# Inverse Magnus force on a spinning sphere in rarefied gas

## Result and conventions

A rigid sphere of radius $a$ moves with velocity $\mathbf U$ through a gas that is at rest far away. It spins with angular velocity $\boldsymbol\omega$ about its centre. The mean free path is much larger than $a$. The force due to the spin is

$$\mathbf F_\omega=-\frac{2\pi}{3}\,s\,a^3\rho_g\,\boldsymbol\omega\times\mathbf U .$$

Conventions:

- $N$ is the number density of the gas, $m$ the molecular mass, $\rho_g=mN$, and $\sigma=\sqrt{k_BT/m}$.
- $\hat{\mathbf n}$ is the outward normal, $d\Omega$ the solid angle seen from the centre, and $u=\mathbf U\cdot\hat{\mathbf n}$.
- A fraction $s$ of the impinging molecules is re-emitted diffusely: in the rest frame of the local surface element their mean tangential velocity is zero and their mean normal velocity is $w$.
- The fraction $1-s$ is reflected specularly in the same rest frame.
- $s$ and $w$ are the same at all points of the surface and for all incident velocities.

**Direction.** Take $\mathbf U$ along $+x$ and $\boldsymbol\omega$ along $+z$. The leading face then moves towards $+y$. It receives more molecules than the trailing face, and those it re-emits diffusely carry $+y$ momentum away. The sphere recoils towards $-y$, whereas $\boldsymbol\omega\times\mathbf U$ points towards $+y$.

## Route 1: traction in the rest frame of the wall

**Step 1, wall velocity.** A surface element moves with

$$\mathbf u_w=\mathbf U+a\,\boldsymbol\omega\times\hat{\mathbf n}.$$

Since $(\boldsymbol\omega\times\hat{\mathbf n})\cdot\hat{\mathbf n}=0$, its normal velocity is $u$, with or without spin. Its tangential velocity is

$$\mathbf u_t=\mathbf U-u\hat{\mathbf n}+a\,\boldsymbol\omega\times\hat{\mathbf n}.$$

**Step 2, impact rate.** The incident gas is Maxwellian. A molecule with normal velocity $c$ reaches the element if $c<u$. The rate per unit area is

$$\Gamma(u)=N\int_{-\infty}^{u}(u-c)\,\frac{e^{-c^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,dc .$$

Integration gives

$$\Gamma(u)=N\left[\frac{\sigma}{\sqrt{2\pi}}e^{-u^2/2\sigma^2}+\frac u2\left(1+\operatorname{erf}\frac{u}{\sqrt2\,\sigma}\right)\right].$$

The product $u\,\operatorname{erf}(u/\sqrt2\sigma)$ is even in $u$. Hence

$$\Gamma(u)=\frac{N u}{2}+E(u),\qquad E(-u)=E(u).$$

No expansion in $u/\sigma$ has been made.

**Step 3, tangential traction.** In a Maxwellian the tangential velocity is independent of the normal one and has zero mean. Seen from the wall, an incident molecule therefore brings the mean tangential momentum $-m\mathbf u_t$. A specular reflection returns it unchanged to the gas. A diffuse one leaves it with the wall. The tangential force per unit area is

$$\boldsymbol\tau=-s\,m\,\Gamma(u)\,\mathbf u_t .$$

**Step 4, normal traction.** It is $-P(u)\hat{\mathbf n}$ with

$$P(u)=(2-s)\,mN\int_{-\infty}^{u}(u-c)^2\,\frac{e^{-c^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,dc+s\,m\,w\,\Gamma(u).$$

The spin does not enter $P$.

**Step 5, separation.** The total force is

$$\mathbf F=a^2\oint\left[-P\hat{\mathbf n}-sm\Gamma\,(\mathbf U-u\hat{\mathbf n})\right]d\Omega-s\,m\,a^3\,\boldsymbol\omega\times\oint\Gamma(u)\,\hat{\mathbf n}\,d\Omega .$$

The first integral contains no vector other than $\mathbf U$ once $\hat{\mathbf n}$ is integrated out, so it is parallel to $\mathbf U$. The second term is $\mathbf F_\omega$.

**Step 6, surface integral.** Under $\hat{\mathbf n}\to-\hat{\mathbf n}$ the product $E(u)\hat{\mathbf n}$ changes sign and integrates to zero. The remaining part follows from $\oint \hat n_i\hat n_j\,d\Omega=(4\pi/3)\delta_{ij}$:

$$\oint\Gamma(u)\,\hat{\mathbf n}\,d\Omega=\frac N2\oint(\mathbf U\cdot\hat{\mathbf n})\,\hat{\mathbf n}\,d\Omega=\frac{2\pi}{3}N\,\mathbf U .$$

Insertion gives

$$\mathbf F_\omega=-\frac{2\pi}{3}\,s\,a^3\rho_g\,\boldsymbol\omega\times\mathbf U .$$

## Route 2: scattering of single-velocity beams

**Step 1, one beam.** Work in the frame that translates with the centre of the sphere. Split the gas into beams. One beam has velocity $\mathbf g=g\hat{\mathbf g}$ and number density $dN$. The sphere intercepts it over a disc of area $\pi a^2$, at the rate $\pi a^2 g\,dN$.

**Step 2, impact points.** The impact parameter $b$ is uniformly distributed over the disc. With $\hat{\mathbf e}$ a unit vector perpendicular to $\hat{\mathbf g}$, the point of impact is

$$\mathbf r=b\,\hat{\mathbf e}-\sqrt{a^2-b^2}\,\hat{\mathbf g}.$$

The directions $\hat{\mathbf e}$ average to zero, so

$$\langle\mathbf r\rangle=-\frac{\hat{\mathbf g}}{\pi a^2}\int_0^a\sqrt{a^2-b^2}\;2\pi b\,db=-\frac{2a}{3}\,\hat{\mathbf g}.$$

**Step 3, momentum per impact.**

- Specular reflection reverses the velocity component along $\mathbf r$. The surface has no velocity along $\mathbf r$ in this frame, so the spin has no effect.
- Diffuse re-emission gives the mean velocity $\boldsymbol\omega\times\mathbf r+w\,\mathbf r/a$. The first part gives the sphere the recoil $-m\,\boldsymbol\omega\times\mathbf r$.

The emitted molecule moves into the half-space outside the tangent plane and does not meet the sphere again.

**Step 4, force of one beam.** The spin part is the impact rate times $s$ times the mean recoil:

$$d\mathbf F_\omega=\pi a^2 g\,dN\;s\,(-m)\,\boldsymbol\omega\times\left(-\frac{2a}{3}\hat{\mathbf g}\right)=\frac{2\pi}{3}\,s\,m\,a^3\,dN\;\boldsymbol\omega\times\mathbf g .$$

The speed $g$ in the impact rate and the unit vector $\hat{\mathbf g}$ in the mean impact point combine to $\mathbf g$. The spin part of the force of a beam is linear in the beam's velocity.

**Step 5, sum over beams.** A molecule with velocity $\mathbf c$ in the gas frame has $\mathbf g=\mathbf c-\mathbf U$. The gas is at rest, $\langle\mathbf c\rangle=0$, hence $\int\mathbf g\,dN=-N\mathbf U$ and

$$\mathbf F_\omega=-\frac{2\pi}{3}\,s\,a^3\rho_g\,\boldsymbol\omega\times\mathbf U .$$

**Step 6, remaining force.** The spin-free momentum transfer of a beam is parallel to $\mathbf g$ by axial symmetry. If the velocities $\mathbf c$ are isotropically distributed, the sum over beams is parallel to $\mathbf U$. Then $\mathbf F_\omega$ is the whole transverse force.

## What each route assumes

| Premise | Route 1 | Route 2 |
|---|---|---|
| Incident gas undisturbed by the sphere | yes | yes |
| Uniform $s$ and $w$, each molecule re-emitted | yes | yes |
| Velocity distribution, for $\mathbf F_\omega$ | Maxwellian | zero mean velocity |
| Velocity distribution, for no other transverse force | Maxwellian | isotropic |
| Expansion in $U/\sigma$ or $\omega a/\sigma$ | none | none |

Route 1 takes the momentum from the incoming molecules, because diffusely emitted ones have no mean tangential velocity in the wall frame. Route 2 takes it from the outgoing molecules, because the frame of the centre assigns the surface velocity to them.

## Sign against the continuum lift

For a sphere with no slip in a viscous fluid of density $\rho_g$ and kinematic viscosity $\nu$, the Rubinow–Keller result is

$$\mathbf F_c=+\pi a^3\rho_g\,\boldsymbol\omega\times\mathbf U,$$

to leading order for $Ua/\nu\ll1$ and $\omega a^2/\nu\ll1$. At equal $a$, $\rho_g$, $\boldsymbol\omega$ and $\mathbf U$ the two expressions have the ratio $-2s/3$. For $s>0$ the directions are opposite.

## Model wear particle at low pressure

**Inputs.** A homogeneous sphere of diameter 10 µm represents a steel wear particle. The gas represents air by one species of mass 29 amu at 0.1 Pa and 300 K. Assumed parameters are:

- particle density $\rho_p$ = 8000 kg/m³
- diffuse fraction $s$ = 0.9
- speed $U$ = 10 m/s
- spin $\omega_0$ = 10000 rad/s, perpendicular to $\mathbf U$
- hard-sphere molecular diameter $d$ = 0.4 nm

**Regime.** The hard-sphere mean free path $\lambda=k_BT/(\sqrt2\,\pi d^2p)$ is 58.3 mm, and $\lambda/a$ is 1.17 × 10⁴. The premise $\lambda\gg a$ is met.

**Force.** The ideal-gas density $\rho_g=mp/(k_BT)$ is 1.16 × 10⁻⁶ kg/m³. The transverse force has the magnitude 2.74 × 10⁻¹⁷ N and points along $-\boldsymbol\omega\times\mathbf U$.

**Turning rate.** Let drag and $\mathbf F_\omega$ be the forces on the particle. Drag is parallel to $\mathbf U$ and does not turn it. With $M=(4\pi/3)a^3\rho_p$, the angle $\varphi$ of $\mathbf U$, counted positive in the sense of the spin, obeys

$$\frac{d\varphi}{dt}=-\frac{2\pi s a^3\rho_g\omega}{3M}=-\frac{s\,\rho_g}{2\rho_p}\,\omega .$$

The path turns against the spin. Radius and speed have cancelled. The initial rate has the magnitude 6.54 × 10⁻⁷ rad/s.

**Spin decay.** The traction of Route 1 also exerts a torque. The normal part has no lever arm. The part with $\mathbf U$ is proportional to $\oint\Gamma\hat{\mathbf n}\,d\Omega\times\mathbf U$, which vanishes because the integral is parallel to $\mathbf U$. What remains is

$$\mathbf T=-s\,m\,a^4\oint\Gamma(u)\,\hat{\mathbf n}\times(\boldsymbol\omega\times\hat{\mathbf n})\,d\Omega .$$

The odd part of $\Gamma$ drops out. For $U\ll\sigma$ the even part is $N\sigma/\sqrt{2\pi}$, with corrections of order $U^2/\sigma^2$. Here $U/\sigma$ is 0.0341. With $\oint\hat{\mathbf n}\times(\boldsymbol\omega\times\hat{\mathbf n})\,d\Omega=(8\pi/3)\boldsymbol\omega$ and the moment of inertia $\tfrac25Ma^2$,

$$\frac{d\omega}{dt}=-\kappa\,\omega,\qquad \kappa=\frac{5\,s\,\rho_g\,\sigma}{\sqrt{2\pi}\,\rho_p\,a}.$$

The decay time $1/\kappa$ is 65.3 s.

**Total deflection.** Integrating the turning rate with $\omega=\omega_0e^{-\kappa t}$ from $t=0$ to infinity gives

$$\Delta\varphi=-\frac{s\rho_g\omega_0}{2\rho_p\kappa}=-\frac{\sqrt{2\pi}}{10}\,\frac{a\omega_0}{\sigma}.$$

Pressure, particle density and $s$ cancel for $s>0$: they change the turning rate and the spin decay by the same factor. The model particle turns by 4.27 × 10⁻⁵ rad in total, against its spin.

The path turns more slowly at lower pressure, yet all three curves approach the same total deflection. Plotted is $\varphi(t)=\Delta\varphi\,(1-e^{-\kappa t})$, with $\varphi(0)=0$, for the particle of diameter 10 µm and density 8000 kg/m³ in the same gas at 300 K, with $s$ = 0.9 and $\omega_0$ = 10000 rad/s held fixed.

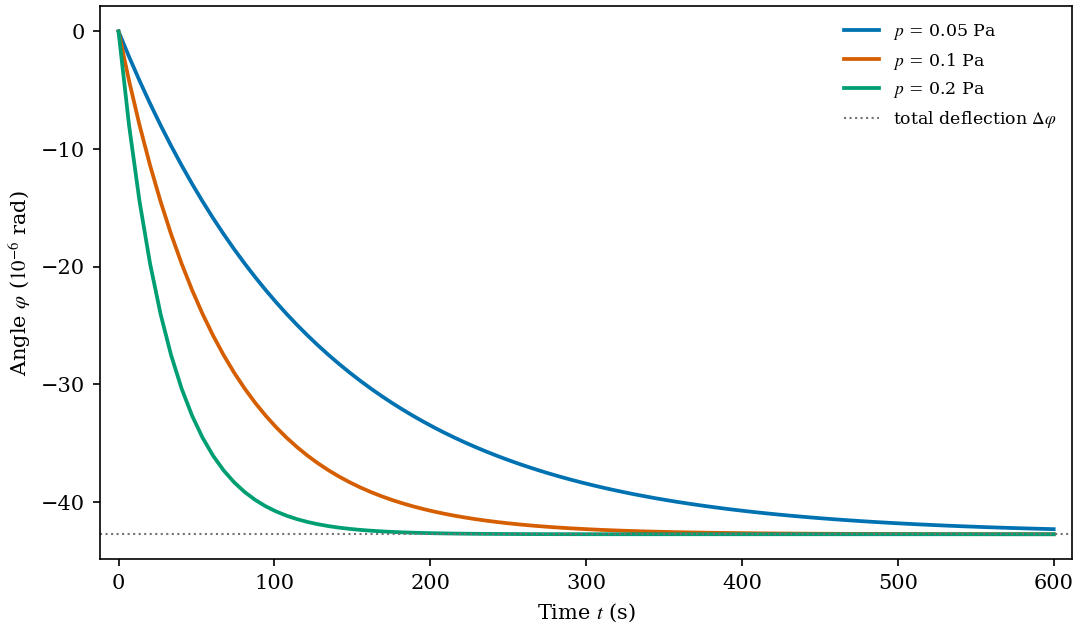

